\section*{Problem}

Two isomers A and B in a transparent solvent are converted into each other by monochromatic light. Derive, by two different methods, the photokinetic equation and the composition of the photostationary state. Determine when the approach to that state is exponential, evaluate the results for a model photoswitch, and state what each derivation assumes.

\section*{Conventions and results to be derived}

The solution fills a stirred cell of path length $l$ and face area $S$. A collimated beam covers the face uniformly. Its photon flux just inside the entrance window is the constant $I_0$, in moles of photons per unit area and time. The total concentration $c=[\mathrm A]+[\mathrm B]$ is constant, and $x=[\mathrm B]/c$ is the fraction of B, with initial value $x_0$.

The molar decadic absorption coefficients at the irradiation wavelength are $\varepsilon_A$ and $\varepsilon_B$. The quantum yield $\Phi_{AB}$ is the probability that a photon absorbed by A converts it into B, and $\Phi_{BA}$ is the corresponding probability for B. These four quantities are positive constants at a given wavelength. There is no thermal reaction until one is introduced in the last section. The absorbance at the irradiation wavelength and the photokinetic factor are
\begin{equation}
D=cl\,[\varepsilon_A(1-x)+\varepsilon_B x],\qquad F(D)=\frac{1-10^{-D}}{D}.
\label{eq:def}
\end{equation}
Both routes are to give the photokinetic equation
\begin{equation}
\frac{d[\mathrm B]}{dt}=I_0F(D)\left(\varepsilon_A\Phi_{AB}[\mathrm A]-\varepsilon_B\Phi_{BA}[\mathrm B]\right)
\label{eq:pk}
\end{equation}
and the photostationary ratio
\begin{equation}
\frac{[\mathrm B]_s}{[\mathrm A]_s}=\frac{\varepsilon_A\Phi_{AB}}{\varepsilon_B\Phi_{BA}}\equiv r .
\label{eq:pss}
\end{equation}
We use the abbreviations
\begin{equation}
\kappa=\varepsilon_A\Phi_{AB}+\varepsilon_B\Phi_{BA},\qquad
x_s=\frac{\varepsilon_A\Phi_{AB}}{\kappa}=\frac{r}{1+r}.
\label{eq:abbr}
\end{equation}

\section*{Route 1: photon balance in a continuous absorber}

\subsection*{Light field and local rate}

Let $z$ be the depth measured from the entrance window. The Beer--Lambert law for two absorbers reads
\begin{equation}
\frac{\partial I}{\partial z}=-\ln 10\,\left(\varepsilon_A[\mathrm A]+\varepsilon_B[\mathrm B]\right)I .
\label{eq:beer}
\end{equation}
Stirring makes the concentrations independent of $z$, so that $I(z)=I_0\,10^{-Dz/l}$. The two terms in Eq.~\eqref{eq:beer} are the amounts of photons taken up per unit volume and time by A and by B. Multiplying each by its quantum yield gives the net local rate of formation of B,
\begin{equation}
R(z)=\ln 10\;I(z)\left(\varepsilon_A\Phi_{AB}[\mathrm A]-\varepsilon_B\Phi_{BA}[\mathrm B]\right).
\label{eq:local}
\end{equation}

\subsection*{Average over the cell}

Stirring spreads the product over the whole volume, so $d[\mathrm B]/dt$ is the average of $R$ over the depth. The bracket in Eq.~\eqref{eq:local} does not depend on $z$. With $s=z/l$, the remaining factor averages to $I_0$ times
\begin{equation}
\ln 10\int_0^1 10^{-Ds}\,ds=\frac{1-10^{-D}}{D}=F(D).
\label{eq:Fint}
\end{equation}
This proves Eq.~\eqref{eq:pk}. The integral also shows that $F$ is positive, decreases strictly with $D$, and tends to $\ln 10$ as $D\to0$.

\subsection*{Stationary state and time course}

Since $I_0F>0$, the rate in Eq.~\eqref{eq:pk} vanishes if and only if its bracket vanishes, which gives Eq.~\eqref{eq:pss}. The flux, the concentration and the path length enter through the common factor $I_0F$ and therefore drop out of the ratio.

Dividing Eq.~\eqref{eq:pk} by $c$ and using Eq.~\eqref{eq:abbr} gives
\begin{equation}
\frac{dx}{dt}=-I_0\kappa F(D)\,(x-x_s).
\label{eq:relax}
\end{equation}
For $x_0\ne x_s$ define the progress variable $u$ by $x-x_s=(x_0-x_s)e^{-u}$. Let $D_0$ and $D_s$ be the absorbances at $x_0$ and $x_s$. Because $D$ is linear in $x$,
\begin{equation}
\frac{du}{dt}=I_0\kappa F(D),\qquad D=D_s+(D_0-D_s)e^{-u}.
\label{eq:u}
\end{equation}
Separation of the variables gives the time course at any absorbance:
\begin{equation}
t=\frac{1}{I_0\kappa}\int_0^u\frac{du'}{F\!\left(D_s+(D_0-D_s)e^{-u'}\right)} .
\label{eq:time}
\end{equation}
The absorbance cannot exceed $D_{\max}=cl\max(\varepsilon_A,\varepsilon_B)$. Hence $u\ge I_0\kappa F(D_{\max})\,t$, and $x$ tends monotonically to $x_s$ from every initial composition.

\subsection*{When the approach is exponential}

A single exponential means that $du/dt$ is constant. As $F$ is strictly monotonic, Eq.~\eqref{eq:u} then requires $D_0=D_s$. Now $D_0-D_s=cl(\varepsilon_B-\varepsilon_A)(x_0-x_s)$, so at nonzero absorbance the approach is strictly exponential if and only if $\varepsilon_A=\varepsilon_B$, that is, at an isosbestic point. There
\begin{equation}
x-x_s=(x_0-x_s)e^{-\gamma_{\mathrm{iso}}t},\qquad
\gamma_{\mathrm{iso}}=\frac{I_0}{cl}\,(\Phi_{AB}+\Phi_{BA})\left(1-10^{-D}\right).
\label{eq:iso}
\end{equation}
For unequal coefficients, insert the inequality $1-\xi\le e^{-\xi}\le1$, with $\xi=Ds\ln10$, into Eq.~\eqref{eq:Fint} and integrate Eq.~\eqref{eq:u} over time:
\begin{equation}
\left(1-\tfrac12 D_{\max}\ln10\right)\gamma_0t\;\le\;u\;\le\;\gamma_0t,\qquad
\gamma_0=I_0\kappa\ln10 .
\label{eq:thin}
\end{equation}
The approach thus becomes exponential, with rate constant $\gamma_0$, in the limit of a thin sample. At finite absorbance the exponent falls short of $\gamma_0t$ by a fraction of at most $\tfrac12D_{\max}\ln10$.

\section*{Route 2: a Markov chain for single photons and molecules}

\subsection*{Fate of one photon}

This route starts from probabilities and uses neither Eq.~\eqref{eq:beer} nor a rate law for concentrations. The cell holds $N$ molecules, of which $n$ are B, so that $x=n/N$ is a random variable. Photons arrive as a Poisson process of rate $JS$, where $J=N_{\mathrm{Av}}I_0$ and $N_{\mathrm{Av}}$ is the Avogadro constant.

A molecule of isomer $i$ has the absorption cross section $\sigma_i$ and lies in the path of a given photon with probability $p_i=\sigma_i/S<1$. Its fractional depth $s$ is uniformly distributed between $0$ and $1$. These variables are independent of each other and from molecule to molecule, and they are drawn afresh for each photon. The photon is absorbed by the first molecule in its path.

Consider a tagged molecule at depth $s$. Another molecule, of isomer $j$, shields it if it lies both in the path and in front, which has probability $p_js$. If the other molecules comprise $a$ of isomer A and $b$ of isomer B, the probability that none shields the tagged one, averaged over its depth, is
\begin{equation}
G(a,b)=\int_0^1(1-p_As)^a(1-p_Bs)^b\,ds .
\label{eq:G}
\end{equation}
The tagged molecule therefore absorbs the photon with probability $p_iG(a,b)$. The factor $G$ does not depend on the state of the tagged molecule itself.

\subsection*{Master equation}

Multiply this probability by the arrival rate, the quantum yield and the number of molecules able to react. The rates of the steps $n\to n+1$ and $n\to n-1$ are then
\begin{equation}
\begin{aligned}
w_n^+&=J\sigma_A\Phi_{AB}\,(N-n)\,G(N-n-1,\,n),\\
w_n^-&=J\sigma_B\Phi_{BA}\,n\,G(N-n,\,n-1),
\end{aligned}
\label{eq:rates}
\end{equation}
with $w_N^+=w_0^-=0$. The probability $P_n$ of finding $n$ molecules of B obeys
\begin{equation}
\frac{dP_n}{dt}=j_{n-1}-j_n,\qquad j_n=w_n^+P_n-w_{n+1}^-P_{n+1},
\label{eq:master}
\end{equation}
where $j_{-1}=j_N=0$.

\subsection*{Stationary distribution}

In a stationary state all currents $j_n$ are equal, and the boundary value makes them zero. The step $n\to n+1$ and its reverse take place among the same $N-1$ other molecules. Both $w_n^+$ and $w_{n+1}^-$ therefore contain $G(N-n-1,n)$, which cancels:
\begin{equation}
\frac{P_{n+1}}{P_n}=\frac{w_n^+}{w_{n+1}^-}=\frac{N-n}{n+1}\,\rho,\qquad
\rho=\frac{\sigma_A\Phi_{AB}}{\sigma_B\Phi_{BA}} .
\label{eq:balance}
\end{equation}
Iterating from $n=0$ and normalising with the binomial theorem gives
\begin{equation}
P_n=\binom Nn\frac{\rho^{\,n}}{(1+\rho)^N},\qquad
\frac{\langle n\rangle}{N-\langle n\rangle}=\rho,\qquad
\operatorname{Var}x=\frac{\rho}{N(1+\rho)^2}.
\label{eq:binom}
\end{equation}
The chain is finite and each state can be reached from every other, so any initial distribution converges to this one. The ratio of the mean populations contains neither $J$ nor $S$ nor $N$, however strongly the molecules shield one another.

\subsection*{Macroscopic limit}

Let $N$ and $S$ grow at fixed $N/S=N_{\mathrm{Av}}cl$. Then $p_i$ is of order $1/N$, and $\ln(1-p_is)=-p_is+O(N^{-2})$. The probability that a photon crosses the cell becomes
\begin{equation}
(1-p_A)^{N-n}(1-p_B)^n\to e^{-\tau},\qquad
\tau=N_{\mathrm{Av}}cl\,[\sigma_A(1-x)+\sigma_Bx].
\label{eq:trans}
\end{equation}
By the definition of absorbance this probability is $10^{-D}$. Comparison with Eq.~\eqref{eq:def} identifies
\begin{equation}
\tau=D\ln10,\qquad \varepsilon_i=\frac{N_{\mathrm{Av}}\sigma_i}{\ln10}.
\label{eq:sigma}
\end{equation}
Hence $\rho=r$, and Eq.~\eqref{eq:binom} proves Eq.~\eqref{eq:pss}.

The same expansion turns both shielding factors in Eq.~\eqref{eq:rates} into
\begin{equation}
G=\int_0^1e^{-\tau s}\,ds+O(N^{-1})=\frac{F(D)}{\ln10}+O(N^{-1}).
\label{eq:Glim}
\end{equation}
Thus $F/\ln10$ is the probability that a molecule is not shielded. Since $J\sigma_i=I_0\varepsilon_i\ln10$, the drift $v_N=(w_n^+-w_n^-)/N$ of the fraction $x$ equals $v(x)+O(N^{-1})$, uniformly in $x$, with
\begin{equation}
v(x)=I_0F(D)\left[\varepsilon_A\Phi_{AB}(1-x)-\varepsilon_B\Phi_{BA}x\right].
\label{eq:drift}
\end{equation}

It remains to show that the random fraction follows this drift. Let $y(t)$ solve $dy/dt=v(y)$ with $y(0)=x_0$; it stays between $0$ and $1$ because $v(0)>0>v(1)$. Put $m=\langle(x-y)^2\rangle$, with $m(0)=0$. A step changes $(x-y)^2$ by $\pm2(x-y)/N+1/N^2$, so
\begin{equation}
\frac{dm}{dt}=2\left\langle(x-y)\,[v_N(x)-v(y)]\right\rangle+\frac{\langle w_n^++w_n^-\rangle}{N^2}
\le2\Lambda m+\frac CN .
\label{eq:msq}
\end{equation}
Here $\Lambda$ is the maximum of $|v'|$ on the unit interval. The constant $C$ is independent of $N$, because $|x-y|\le1$, $v_N-v$ is of order $1/N$, and the rates are at most of order $N$. Gr\"onwall's inequality gives
\begin{equation}
m(t)\le\frac{C}{2\Lambda N}\left(e^{2\Lambda t}-1\right),
\label{eq:gron}
\end{equation}
which tends to zero at each fixed time as $N\to\infty$. The fraction of B therefore obeys $dx/dt=v(x)$ in this limit. Multiplication by $c$ gives Eq.~\eqref{eq:pk}.

\subsection*{Exponential cases}

If $p_A=p_B=p$, Eq.~\eqref{eq:G} gives $G=[1-(1-p)^N]/(Np)$ for every $n$. The rates are then linear in $n$, and the mean obeys a closed equation at any $N$:
\begin{equation}
\frac{d\langle x\rangle}{dt}=-\frac{JS}{N}(\Phi_{AB}+\Phi_{BA})\left[1-(1-p)^N\right]\left(\langle x\rangle-x_s\right).
\label{eq:isoN}
\end{equation}
With $JS/N=I_0/(cl)$ and $(1-p)^N\to10^{-D}$, this reproduces Eq.~\eqref{eq:iso}. In the thin limit $G\to1$, the rates are again linear in $n$, and the relaxation constant is $J(\sigma_A\Phi_{AB}+\sigma_B\Phi_{BA})=\gamma_0$.

\section*{Numerical example}

Take a model $E/Z$ photoswitch of the azobenzene kind, with A the $E$ isomer. The absorption coefficients and quantum yields in the table are assumed round parameters, and the results are those of the model. The conditions are $c=$ 0.05 mol\,m$^{-3}$, $l=$ 1 cm, $I_0=$ 0.0001 mol\,m$^{-2}$\,s$^{-1}$ and $x_0=0$. The half-time $t_{1/2}$ follows from Eq.~\eqref{eq:time} with $u=\ln2$.

\begin{center}
\begin{tabular}{lccc}
\hline
Wavelength (nm) & 313 & 365 & 436\\
\hline
$\varepsilon_A$ (m$^2$\,mol$^{-1}$) & 2000 & 100 & 50\\
$\varepsilon_B$ (m$^2$\,mol$^{-1}$) & 200 & 20 & 100\\
$\Phi_{AB}$ & 0.1 & 0.1 & 0.25\\
$\Phi_{BA}$ & 0.4 & 0.4 & 0.5\\
\hline
$r$ & 2.50 & 1.25 & 0.250\\
$x_s$ & 0.714 & 0.556 & 0.200\\
$D_0$ & 1 & 0.0500 & 0.0250\\
$D_s$ & 0.357 & 0.0278 & 0.0300\\
$t_{1/2}$ (s) & 24.0 & 176 & 49.6\\
$\ln2/\gamma_0$ (s) & 10.8 & 167 & 48.2\\
\hline
\end{tabular}
\end{center}

At 313 and 365 nm the stationary mixture is richer in B than in A. The absorbance falls during irradiation, so by Eq.~\eqref{eq:u} the slope $du/dt$ rises. At 436 nm the mixture is richer in A, the absorbance rises and the slope falls. Shielding lengthens the half-time over its thin-sample value by factors of 2.23, 1.05 and 1.03, in the order of the columns.

The full time course at 313 nm, Eq.~\eqref{eq:time} with the conditions above, is compared in the figure with three single exponentials: the thin-sample limit and those for an absorbance fixed at $D_0=$ 1 and at $D_s=$ 0.357. On the logarithmic scale the exponentials are straight, whereas the full curve starts along the line for $D_0$ and bends until it runs parallel to the line for $D_s$. Even this final slope is less steep than that of the thin sample, because the stationary mixture still shields itself.

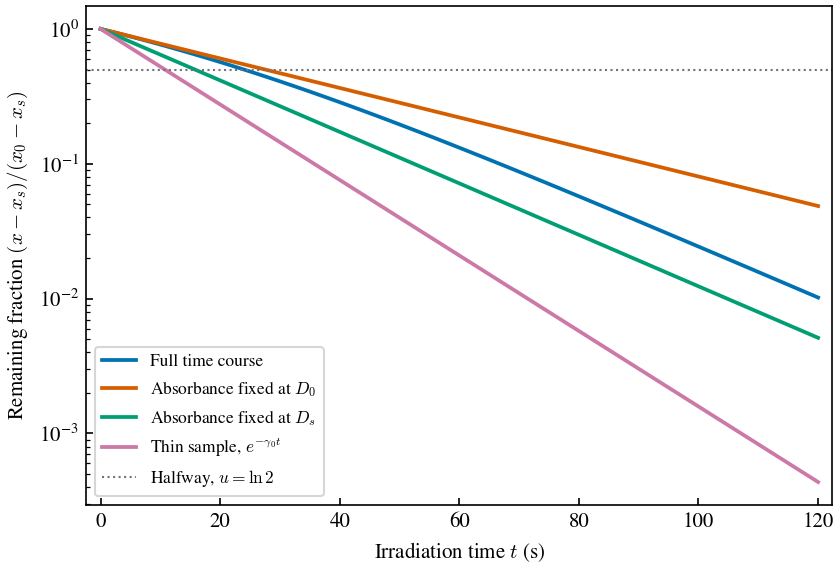

\section*{What each route assumes}

\subsection*{Premises common to both}

The beam is monochromatic, uniform and constant, and it passes through the cell once, without scattering or reabsorption of emitted light. A and B are the sole absorbers, and there is no side reaction. Each conversion follows the absorption of one photon and is treated as instantaneous, so excited states carry no population. The absorption coefficients and quantum yields do not depend on flux or composition.

\subsection*{Premises of Route 1}

Route 1 treats concentrations as continuous quantities without fluctuations and takes the Beer--Lambert law as given. It uses stirring to take the concentrations outside the depth average.

The stationary ratio survives without stirring. For immobile molecules, Eq.~\eqref{eq:local} gives $\partial x/\partial t=-\ln10\,\kappa I(z,t)(x-x_s)$ at each depth. Since $I\ge I_0\,10^{-D_{\max}}$, every layer tends to the same $x_s$. The time course does change. At an isosbestic point, starting from a uniform composition, the depth average $\bar x$ follows
\begin{equation}
\frac{\bar x-x_s}{x_0-x_s}=\int_0^1\exp\!\left(-\gamma_0\,10^{-Ds}\,t\right)ds .
\label{eq:unstirred}
\end{equation}
The second time derivative of the logarithm of this expression at $t=0$ is the variance of $\gamma_0\,10^{-Ds}$ over the depth, which is positive for $D>0$. The single exponential of Eq.~\eqref{eq:iso} therefore requires stirring.

\subsection*{Premises of Route 2}

Route 2 assumes Poisson arrival of the photons, fixed cross sections, and independent molecular positions that are renewed between photons. This renewal is its form of the stirring premise and makes $n$ a Markov process. The attenuation law, Eq.~\eqref{eq:trans}, is a result of this route, as are the fluctuations in Eq.~\eqref{eq:binom}. The stationary ratio of the mean populations holds at any $N$, whereas Eq.~\eqref{eq:pk} is obtained in the limit $N\to\infty$ at fixed $N/S$.

\subsection*{Absence of thermal return}

Both routes obtain a ratio independent of flux and absorbance because the forward and backward rates share one factor, $I_0F$ or $JG$. A first-order thermal reaction $\mathrm B\to\mathrm A$ with rate constant $k$ adds $-k[\mathrm B]$ to Eq.~\eqref{eq:pk} and $kn$ to $w_n^-$, and these terms lack that factor. Setting the extended macroscopic rate to zero gives
\begin{equation}
\frac{[\mathrm B]_s}{[\mathrm A]_s}=\frac{r}{1+\eta},\qquad
\eta=\frac{k}{I_0F(D)\,\varepsilon_B\Phi_{BA}},
\label{eq:thermal}
\end{equation}
where $D$ is evaluated at the new stationary composition. For the model at 365 nm with an assumed $k=$ 0.0001 s$^{-1}$, solving this implicit equation lowers the ratio from 1.25 to 1.18, and to 0.800 at one tenth of the flux. With thermal return, Eq.~\eqref{eq:pss} is thus the limit $\eta\to0$, and it exceeds the stationary ratio by the factor $1+\eta$.